# Interface transparency of Pt/yttrium iron garnet from its damping enhancement

I want the damping-like torque efficiency $\xi$ of a heavy metal on a magnetic insulator, using the extra damping $\Delta\alpha$ that the metal causes. The link is one conductance, $G_{\rm eff}$. It governs how much spin the precessing magnet loses to the metal, and it also governs how much spin Hall current the magnet absorbs. I derive both statements from the same interface law and the same diffusion equation, so that the factors of 2 can be followed.

## Premises and conventions

SI units throughout; $e>0$. The magnet fills $-t_F<z<0$ and the metal fills $0<z<d$.

1. The magnet is a single macrospin with magnetization $M_s\mathbf m$, $|\mathbf m|=1$. Its gyromagnetic ratio is $\gamma=g\mu_B/\hbar>0$, with Landé factor $g$. Its angular momentum per area is $\mathbf L=-(M_st_F/\gamma)\,\mathbf m$, opposite to its moment.
2. The spin accumulation $\boldsymbol\mu$ in the metal is an energy vector. Its length is $\mu_\uparrow-\mu_\downarrow$, and its direction is that of the excess angular momentum.
3. The spin current $\mathbf j$ flows along $+z$ and is expressed in charge-current units: $e$ times the difference between the up and down particle fluxes. Each particle carries $\pm\hbar/2$, so the angular momentum flux is $\mathbf J=(\hbar/2e)\,\mathbf j$.
4. The metal has conductivity $\sigma$, spin diffusion length $\lambda$ and spin Hall angle $\theta$. I work to first order in $\theta$, so pumped spin does not act back through an induced electric field, and the charge current density is $j_c=\sigma E$.
5. Precession is slow compared with spin relaxation in the metal, and spin precession inside the metal is neglected. The accumulation then follows the stationary diffusion equation at each instant.
6. For a static magnet the interface passes spin transverse to $\mathbf m$, with a real conductance per area $G$, and no spin along $\mathbf m$:
$$\mathbf j(0)=-\frac{G}{e}\,\boldsymbol\mu_\perp(0),\qquad \boldsymbol\mu_\perp=\mathbf m\times(\boldsymbol\mu\times\mathbf m).$$
No spin is lost in the interface itself.
7. The damping increase $\Delta\alpha$ comes from spin pumping alone.

Premise 6 fixes the normalization of $G$. In terms of a mixing conductance $g_{\uparrow\downarrow}$ counted in channels per area, $G=(e^2/h)\,g_{\uparrow\downarrow}$. "Real $G$" means that the transverse current is parallel to $\boldsymbol\mu_\perp$, with no part along $\mathbf m\times\boldsymbol\mu$.

## Step 1: the interface law for a moving magnet

The static law already contains spin pumping. I let $\mathbf m$ precess steadily, $\dot{\mathbf m}=\boldsymbol\omega\times\mathbf m$, and go to the spin frame that rotates with it. There the magnet is at rest and the Hamiltonian gains the term $-\boldsymbol\omega\cdot\mathbf S$, where $\mathbf S$ has eigenvalues $\pm\hbar/2$ along any axis.

A metal electron of laboratory energy $\varepsilon$ and spin $\pm$ along $\boldsymbol\omega$ has energy $\varepsilon'=\varepsilon\mp\hbar\omega/2$ in this frame. Its occupation depends on
$$\varepsilon-\mu_\pm=\varepsilon'-\left(\mu_\pm\mp\tfrac12\hbar\omega\right).$$
The magnet at rest therefore sees the accumulation $\boldsymbol\mu-\hbar\boldsymbol\omega$. I take $\hbar\omega$ to be small compared with the exchange splitting, and $G$ to be constant over that energy, so the static law applies with this replacement:
$$\mathbf j(0)=\frac Ge\left(\hbar\boldsymbol\omega-\boldsymbol\mu\right)_\perp .$$

The double cross product gives $\mathbf m\times\dot{\mathbf m}=\mathbf m\times(\boldsymbol\omega\times\mathbf m)=\boldsymbol\omega-\mathbf m(\mathbf m\cdot\boldsymbol\omega)=\boldsymbol\omega_\perp$. Hence
$$\mathbf j(0)=\frac Ge\left[\hbar\,\mathbf m\times\dot{\mathbf m}-\boldsymbol\mu_\perp(0)\right].\tag{1}$$

The first term is the pumped current and the second is the backflow. They share one coefficient because they are the same law seen from two frames.

## Step 2: spin transport in the metal

Each spin species carries half the conductivity, so its particle flux is $-(\sigma/2e^2)\,\partial_z\mu_{\uparrow,\downarrow}$. Subtracting the two fluxes and multiplying by $e$ gives the diffusive spin current. With an in-plane field $E$ the spin Hall effect adds a uniform part:
$$\mathbf j(z)=-\frac{\sigma}{2e}\,\partial_z\boldsymbol\mu-\theta\sigma E\,\mathbf s.\tag{2}$$

Here $\mathbf s$ is the unit vector of the spins that the spin Hall effect sends toward the magnet when $\theta>0$. The minus sign says that they travel along $-z$.

Relaxation removes spin in proportion to the accumulation. The length $\lambda$ is defined by writing the balance as
$$\partial_z\mathbf j=-\frac{\sigma}{2e\lambda^2}\,\boldsymbol\mu .$$
The spin Hall term is uniform and drops out of the derivative, so with or without a field
$$\partial_z^2\boldsymbol\mu=\boldsymbol\mu/\lambda^2.\tag{3}$$
No spin leaves through the outer surface: $\mathbf j(d)=0$.

## Step 3: pumping with backflow

Now $E=0$. The drive in (1) points along $\mathbf m\times\dot{\mathbf m}$, which is perpendicular to $\mathbf m$. The accumulation points the same way, so $\boldsymbol\mu_\perp=\boldsymbol\mu$. The solution of (3) with zero slope at $z=d$ is
$$\boldsymbol\mu(z)=\boldsymbol\mu(0)\,\frac{\cosh[(z-d)/\lambda]}{\cosh(d/\lambda)} .$$

Putting this into (2) at the interface gives
$$\mathbf j(0)=\frac{G_N}{e}\,\boldsymbol\mu(0),\qquad G_N=\frac{\sigma}{2\lambda}\tanh\frac d\lambda .$$

$G_N$ is the conductance with which the metal takes up and relaxes spin. As a check, I can integrate the relaxation rate $(\sigma/2e\lambda^2)\boldsymbol\mu$ over the film. The integral of the profile is $\lambda\tanh(d/\lambda)\,\boldsymbol\mu(0)$, which returns the same $\mathbf j(0)$: everything that enters relaxes inside.

I equate this current with (1):
$$G_N\,\boldsymbol\mu(0)=G\left[\hbar\,\mathbf m\times\dot{\mathbf m}-\boldsymbol\mu(0)\right]
\;\Rightarrow\;
\boldsymbol\mu(0)=\frac{G}{G+G_N}\,\hbar\,\mathbf m\times\dot{\mathbf m}.$$

The net current out of the magnet is then
$$\mathbf j(0)=\frac{G_{\rm eff}}{e}\,\hbar\,\mathbf m\times\dot{\mathbf m},\qquad
\frac1{G_{\rm eff}}=\frac1G+\frac{2\lambda}{\sigma}\coth\frac d\lambda .\tag{4}$$

The interface and the metal act as two conductances in series. Damping measures the series value, with the backflow already included.

## Step 4: from spin loss to damping

The magnet gains angular momentum from the field torque and loses the flux $\mathbf J=(\hbar/2e)\,\mathbf j(0)$. Leaving its own damping aside for the moment,
$$-\frac{M_st_F}{\gamma}\,\dot{\mathbf m}=M_st_F\,\mathbf m\times\mathbf B-\frac{\hbar^2G_{\rm eff}}{2e^2}\,\mathbf m\times\dot{\mathbf m}.$$

I multiply by $-\gamma/(M_st_F)$:
$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B+\frac{\gamma\hbar^2G_{\rm eff}}{2e^2M_st_F}\,\mathbf m\times\dot{\mathbf m}.$$

The last term has the Gilbert form $\alpha\,\mathbf m\times\dot{\mathbf m}$, so it adds directly to the magnet's own damping $\alpha_0$. With $\gamma=g\mu_B/\hbar$ and $\hbar=h/2\pi$,
$$\Delta\alpha=\frac{g\mu_B\hbar\,G_{\rm eff}}{2e^2M_st_F}=\frac{g\mu_Bh\,G_{\rm eff}}{4\pi e^2M_st_F}.$$

Solving for the conductance:
$$\boxed{G_{\rm eff}=\frac{4\pi e^2M_st_F\,\Delta\alpha}{g\mu_Bh}}\tag{5}$$

**Sign check.** Let $\mathbf B$ point along a unit vector $\mathbf b$, with $\mathbf m$ at angle $\vartheta$ to it. To lowest order in damping $\boldsymbol\omega=\gamma\mathbf B$, so $\mathbf b\cdot(\mathbf m\times\dot{\mathbf m})=\omega\sin^2\vartheta$. The added term makes $\mathbf b\cdot\dot{\mathbf m}=\Delta\alpha\,\omega\sin^2\vartheta$. This is positive for $0<\vartheta<\pi$, so $\mathbf m$ turns toward the field and the energy $-M_st_F\,\mathbf m\cdot\mathbf B$ falls. Pumping damps the motion.

**Unit check.** $M_st_F/\mu_B$ is an inverse area and $e^2/h$ is a conductance, so (5) is a conductance per area. The factor $4\pi$ comes from the spin-current algebra; it is not a conversion of magnetization units.

## Step 5: the spin Hall current absorbed by a static magnet

Now $\dot{\mathbf m}=0$ and $E\neq0$. I take $\mathbf s\perp\mathbf m$, so the accumulation is $\boldsymbol\mu=\mu\,\mathbf s$ and is wholly transverse. I define the efficiency as the spin current entering the magnet, in charge units, per charge current density:
$$\xi=\frac{-\mathbf s\cdot\mathbf j(0)}{j_c}.$$

Let $q=2e\theta E$ and $D=d/\lambda$. The outer surface condition $\mathbf j(d)=0$ and the interface law $\mathbf j(0)=-(G/e)\boldsymbol\mu(0)$ become
$$\mu'(d)=-q,\qquad \mu'(0)=-q+\frac{2G}{\sigma}\,\mu(0).$$

The general solution of (3), written with its values at the interface, is
$$\mu(z)=\mu(0)\cosh\frac z\lambda+\lambda\mu'(0)\sinh\frac z\lambda .$$

Its slope at $z=d$ must equal $-q$:
$$\frac{\mu(0)}{\lambda}\sinh D+\left[-q+\frac{2G}{\sigma}\mu(0)\right]\cosh D=-q .$$

Collecting the terms in $\mu(0)$,
$$\mu(0)\left[\sinh D+\frac{2\lambda G}{\sigma}\cosh D\right]=q\lambda\,(\cosh D-1).$$

I divide by $\sinh D$ and use $(\cosh D-1)/\sinh D=\tanh(D/2)$:
$$\mu(0)=\frac{q\lambda\tanh(D/2)}{1+(2\lambda G/\sigma)\coth D}.$$

The current into the magnet is $(G/e)\,\mu(0)$. Equation (4) says that $G/[1+(2\lambda G/\sigma)\coth D]$ is exactly $G_{\rm eff}$, so
$$-\mathbf s\cdot\mathbf j(0)=\frac{G_{\rm eff}}e\,2e\theta E\lambda\tanh\frac D2 .$$

Dividing by $j_c=\sigma E$,
$$\xi(d)=\theta\,\frac{2\lambda G_{\rm eff}}{\sigma}\tanh\frac{d}{2\lambda}.\tag{6}$$

The bare $G$ has disappeared. The combination that sets the pumping loss is the one that sets the absorption, provided both refer to the same metal thickness.

## Step 6: the thick metal

For $d\gg\lambda$ the hyperbolic tangent tends to 1:
$$\boxed{\xi=\theta\,T,\qquad T=\frac{2\lambda G_{\rm eff}}{\sigma}}\tag{7}$$

$T$ is the interface transparency. The relative amount by which (7) exceeds (6) follows from
$$1-\tanh\frac d{2\lambda}=\frac{2}{e^{d/\lambda}+1},$$
so the approach to the limit is exponential in $d/\lambda$.

In the same limit (4) gives $1/G_{\rm eff}=1/G+2\lambda/\sigma$, and therefore
$$T=\frac{G}{G+\sigma/2\lambda}.$$

This has a direct reading. The spin Hall current $\theta j_c$ arrives at the interface and divides between two sinks: the magnet, with conductance $G$, and relaxation in the metal, with conductance $\sigma/2\lambda$. The magnet's share is $T$, which lies between 0 and 1 for positive $G$.

Two consequences are useful when I handle data.

**A ceiling on the damping.** Since $T<1$, $G_{\rm eff}<\sigma/2\lambda$. Inserted in (5)'s inverse, this gives
$$\Delta\alpha<\Delta\alpha_{\max}=\frac{g\mu_Bh\,\sigma}{8\pi e^2M_st_F\lambda},\qquad T=\frac{\Delta\alpha}{\Delta\alpha_{\max}} .$$
A reading above the ceiling contradicts at least one premise or one of the parameters used.

**Backflow counts once.** The conductance from (5) belongs in (7). If I put it in place of $G$ in $G/(G+\sigma/2\lambda)$, I get
$$\frac{G_{\rm eff}}{G_{\rm eff}+\sigma/2\lambda}=\frac{T}{1+T},$$
which is too small by the factor $1+T$, because the backflow has been subtracted twice. To use that form I must first recover the bare value. Solving (4) for it gives
$$G=\frac{G_{\rm eff}}{1-T\coth(d/\lambda)} .$$

## Numerical illustration: a model Pt/yttrium iron garnet bilayer

I model the pair as a diffusive metal on an insulating macrospin. The dampings and thicknesses are given data of the exercise; the other parameters are assumed. The results belong to this model.

| Quantity | Value | Status |
|---|---|---|
| damping without metal, $\alpha_0$ | 3 × 10⁻⁴ | given |
| damping with metal, $\alpha_1$ | 2.8 × 10⁻³ | given |
| magnet thickness, $t_F$ | 20 nm | given |
| metal thickness, $d$ | 10 nm | given |
| magnetization, $M_s$ | 1.4 × 10⁵ A/m | assumed |
| Landé factor, $g$ | 2 | assumed |
| conductivity, $\sigma$ | 4 × 10⁶ S/m | assumed |
| spin diffusion length, $\lambda$ | 1.5 nm | assumed |
| spin Hall angle, $\theta$ | 0.2 | assumed |

By premise 7 the whole difference is due to pumping: $\Delta\alpha=\alpha_1-\alpha_0$ = 0.00250. Equation (5) gives

$G_{\rm eff}$ = 1.84 × 10¹⁴ S/m².

The metal's conductance for spin relaxation in the thick limit is $\sigma/2\lambda$ = 1.33 × 10¹⁵ S/m². The ratio of the two is the transparency,

$T$ = 0.138.

The damping ceiling is $\Delta\alpha_{\max}$ = 0.0181, and the reading lies below it. The bare interface conductance recovered from $G_{\rm eff}$ is 2.13 × 10¹⁴ S/m².

The metal is 6.67 spin diffusion lengths thick. Replacing the hyperbolic tangent in (6) by 1 therefore changes the efficiency by 0.25 percent of its thick-metal value. Equation (7) gives the torque efficiency

$\xi$ = 0.0276.

In this model the magnet absorbs 13.8 percent of the spin Hall current that the metal sends toward it; the rest relaxes in the metal.

Step 6 replaces the hyperbolic tangent in (6) by 1, and the figure shows $\xi$ with and without this replacement against the metal thickness, with $G_{\rm eff}$ taken from (4) at each $d$. The bare conductance is held at $G$ = 2.13 × 10¹⁴ S/m², with $\sigma$ = 4 × 10⁶ S/m, $\lambda$ = 1.5 nm and $\theta$ = 0.2. At $d=\lambda$ the thick-metal form is too large by a factor of 2.16, while at the 10 nm of the model bilayer the two curves nearly coincide.

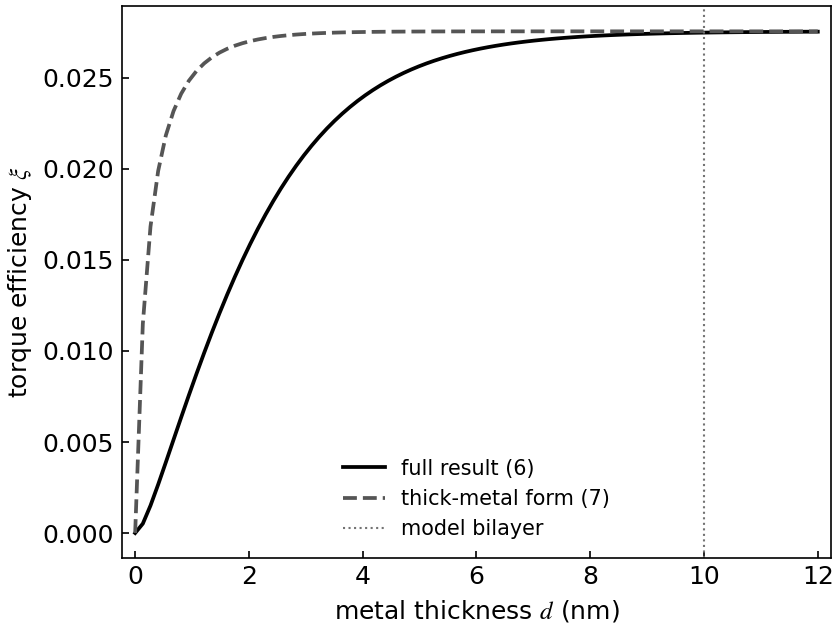

